# Where a drifting hole is caught in a gate oxide

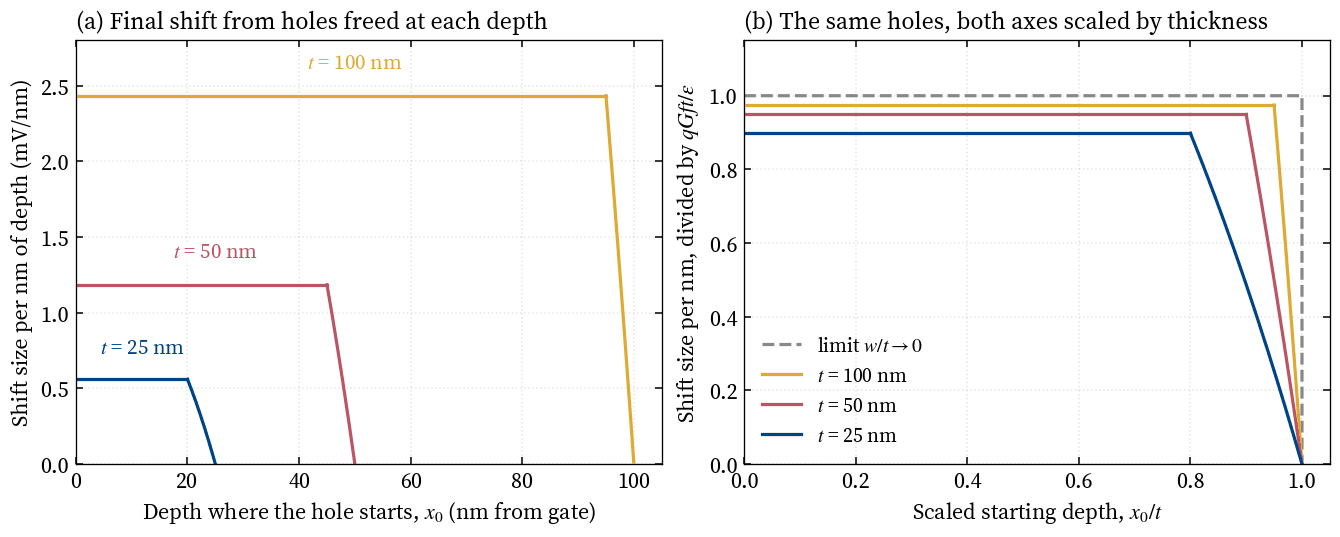

Follow one radiation-freed hole through a model SiO₂ gate oxide. Under positive gate bias it drifts towards silicon, at $x_0=t$, and must cross a thin trapping layer there. If it starts in front of the layer, its capture chance is 10%, wherever it began: hence the plateaus.

A trapped hole shifts the threshold in proportion to its distance from the gate. In panel (b), height 1 means that all captured holes sit exactly at silicon. The shortfall times $t$ is therefore their mean distance from silicon.

| $t$ (nm) | Plateau height, (b) | Shortfall × $t$ (nm) |
|---|---|---|
| 25 | 0.900 ± 0.005 | 2.5 ± 0.1 |
| 50 | 0.950 ± 0.005 | 2.5 ± 0.3 |
| 100 | 0.975 ± 0.005 | 2.5 ± 0.5 |

Three different heights give one length, and the thinnest oxide fixes it best. Compare it with the layer's width, which is the horizontal run from corner to foot of any curve in panel (a). The average captured hole stops midway through the layer, as weak capture requires: the stream is hardly thinned on its way across.

The model keeps trapped holes in place until readout and leaves out interface traps.